Finite transit time and the ion energy distribution under sinusoidal bias

1. Where the assumption enters

Ions of mass M and charge e enter a sheath from rest, at a constant rate, and cross it without collisions. The sheath voltage is V = V₁(1 + sin ωt). Count the phase from the voltage minimum, θ = ωt + π/2, so that V = V₁g(θ) with g = 1 − cos θ. Write E for the impact energy and W = E/(eV₁).

The constant rate spreads the entry phase θ₀ uniformly over a period. The energy distribution, normalized to 1, is therefore

f(E) = [1/(2πeV₁)] Σ 1/|dW/dθ₀|,   (1)

where the sum runs over the entry phases that give the energy E. A peak of f appears wherever dW/dθ₀ vanishes.

In the quasi-static limit W = g(θ₀). Two phases give each energy, both with |dW/dθ₀| = √(W(2 − W)), so

f(E) = 1/[π√(E(2eV₁ − E))],  0 < E < 2eV₁.   (2)

Averaging over θ₀ gives the mean eV₁ and the variance (eV₁)²/2. There are two peaks, one at each end.

Predict: which step needed a short transit time?

It was W = g(θ₀), which freezes the voltage while the ion crosses. Equation (1) rests on the constant entry rate and survives when the voltage changes in flight.

2. Let the voltage change in flight

To follow an ion we need the field along its path. Take as a model a planar sheath of fixed width d with the uniform field V(t)/d. At the steady voltage V₁ the transit time would be

τ₁ = d√(2M/(eV₁)).

Define ε = ωτ₁ and take ε ≪ 1. With x the distance from the sheath edge and ξ = x/d, Newton's law becomes d²ξ/dθ² = 2g/ε², and the kinetic energy in units of eV₁ is (ε²/4)(dξ/dθ)².

Let θ₁ be the arrival phase, Δ = θ₁ − θ₀ the duration of the transit in phase, and P = ∫g dθ. Integrals run from θ₀ to θ₁. One integration gives dξ/dθ = 2P/ε² at impact, and a second imposes ξ = 1 there. Hence

∫(θ₁ − θ) g(θ) dθ = ε²/2,   (3)

W = P²/ε².   (4)

Equation (3) fixes the arrival phase, and (4) then gives the energy. For constant g they return Δ = ε/√g and W = g.

Predict: does the middle of the distribution change at first order in ε?

Expand g about the entry phase, with g and its derivative g′ taken at θ₀. Then P ≈ gΔ + g′Δ²/2, and (3) gives ε² ≈ gΔ² + g′Δ³/3. To first order,

W = g + (2/3)g′Δ.

The ion thus takes the voltage at the later phase ψ = θ₀ + 2ε/(3√g). To the same order, the number of ions per unit ψ is proportional to

dθ₀/dψ = 1 + εg′/(3g^(3/2)).

The two phases ψ that give one energy have equal g and opposite g′, so their first-order terms cancel in (1). At a fixed energy between 0 and 2eV₁, the distribution (2) has no correction of first order in ε.

This expansion requires g to change by a small fraction during the transit. That fraction is |g′|Δ/g = ε√(2 − g)/g, so the argument covers W ≫ ε. Ions with energies of order εeV₁ need a separate treatment.

3. Locate the peaks

Differentiating (3) with respect to θ₀ gives

P dθ₁/dθ₀ = Δ g(θ₀).

The definition of P gives dP/dθ₀ = g(θ₁) dθ₁/dθ₀ − g(θ₀). Insert both in the derivative of (4):

dW/dθ₀ = (2Δ/ε²) g(θ₀) [g(θ₁) − ḡ],   (5)

where ḡ = P/Δ is the time average of g during the transit. No expansion in ε has been used in (5).

Predict: how many peaks does (5) produce?

Three: two from the bracket and one from the factor g(θ₀).

Take the bracket first. It is positive if g rises throughout the transit and negative if g falls throughout, so it can vanish when the transit straddles an extremum of g. For ε ≪ 1, equation (3) forces Δ ≪ 1, and g can be replaced by a parabola. Let u be the phase measured from the extremum, with entry at u₀ and arrival at u₁. The condition g(θ₁) = ḡ becomes

u₁² = (u₀² + u₀u₁ + u₁²)/3,

or (2u₁ + u₀)(u₁ − u₀) = 0. Since u₁ > u₀, the solution is u₀ = −2u₁. The bracket changes sign once at each extremum, so these two ions have the lowest and the highest energy.

Predict: which edge of the distribution moves farther?

At the voltage maximum, g ≈ 2 − u²/2. Then P = 6u₁ − 3u₁³/2, and (3) reads 9u₁² − 27u₁⁴/8 = ε²/2. Equation (4) gives W ≈ 2 − u₁²/4 with u₁² ≈ ε²/18, so

E_max ≈ (2 − ε²/72) eV₁.   (6)

At the voltage minimum, g ≈ u²/2. Then P = 3u₁³/2, and (3) reads 27u₁⁴/8 = ε²/2. Thus u₁⁴ = 4ε²/27, and (4) gives

E_min ≈ [2/(9√3)] ε eV₁.   (7)

The lower edge moves at first order in ε, the upper edge at second order. No ion arrives with zero energy, because the voltage recovers before a slow ion can finish crossing.

Now take the factor g(θ₀), which vanishes for the ion that enters at θ₀ = 0. With the same parabola, P = Δ³/6 and (3) reads Δ⁴/24 = ε²/2. This ion arrives with

E* ≈ (2/√3) ε eV₁,   (8)

which is 9 times the energy (7). Near θ₀ = 0 the slope (5) is proportional to θ₀² and keeps its sign. Hence E − E* is proportional to θ₀³, and (1) gives an integrable peak proportional to |E − E*|^(−2/3). The derivative dθ₁/dθ₀ also vanishes there: ions that enter while the field is near zero wait for it to grow and then cross together.

The first correction is therefore a splitting of the peak at zero energy into an edge peak at E_min and an interior peak at E*, both proportional to ε. The coefficients in (6) to (8) belong to the premises used: entry from rest at a constant rate, no collisions, a uniform field across a fixed width, and ε ≪ 1.

4. The size in a nitriding reactor

Take N₂⁺ with M = 28 amu, a bias frequency of 50 kHz and V₁ = 400 V. Assume a sheath width d = 5 mm; the numbers below are those of this model sheath. Then τ₁ = 190 ns, which is 0.95% of a period, and ε = 0.0598.

Predict: with so short a transit, is every peak within 1 eV of its quasi-static position?

No. The list gives each leading-order result, followed by the value from solving (3) and (4) numerically with g = 1 − cos θ.

• The upper edge lies below 800 eV by 0.0199 eV from (6); numerically, by 0.0199 eV.
• The lower edge rises from zero to 3.07 eV from (7); numerically, to 3.07 eV.
• The interior peak lies at 27.6 eV from (8); numerically, at 27.4 eV.

The lower edge moves more than a hundred times as far as the upper edge. Integrating (2) from zero to E gives the fraction (1/π) arccos(1 − E/(eV₁)). The quasi-static formula therefore places 3.9% of the ions below E_min, where the model with finite transit time has none.

The impact energy from (3) and (4), plotted against the entry phase near the voltage minimum for V₁ = 400 V and ε = 0.0598, is flat in two places, while the quasi-static curve eV₁g(θ₀) is flat only at zero energy. It has a minimum at E_min = 3.07 eV, for ions that enter while the voltage is still falling, and levels off again at E* = 27.4 eV, for ions that enter at θ₀ = 0. By (1), each flat place gives a peak of the distribution.

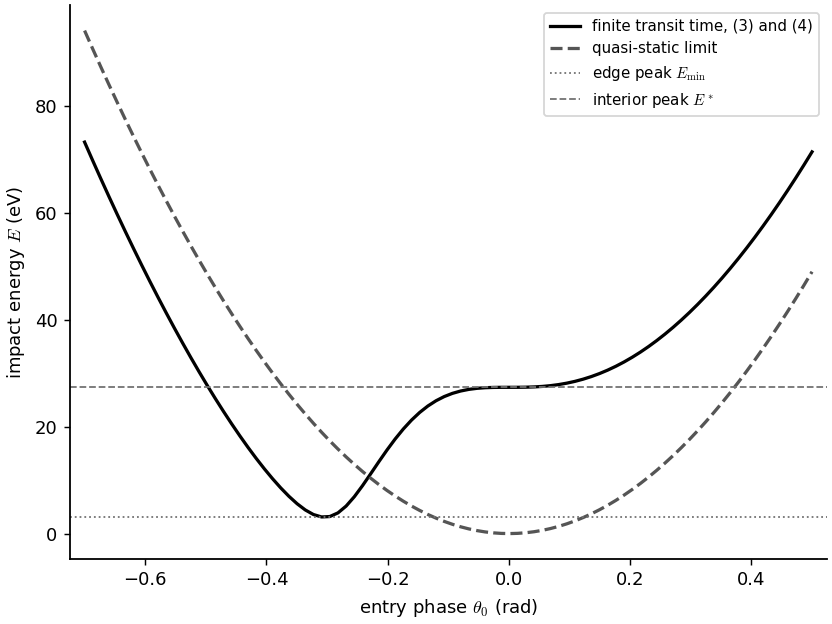

Averaging the solution of (3) and (4) numerically over θ₀ raises the mean from 400 eV to 401.9 eV. The standard deviation falls from eV₁/√2 = 282.8 eV to 280.4 eV.

Predict: if V₁ is quadrupled at fixed d and ω, the ions cross faster. Does the lower edge move back toward zero?

It moves away from zero. Substituting ε in (7) gives

E_min ≈ [2/(9√3)] ωd√(2MeV₁).

Quadrupling V₁ halves ε and so halves the empty interval as a fraction of the full energy range, but it doubles E_min itself. At fixed d and V₁, halving the bias frequency halves both E_min and E* to leading order.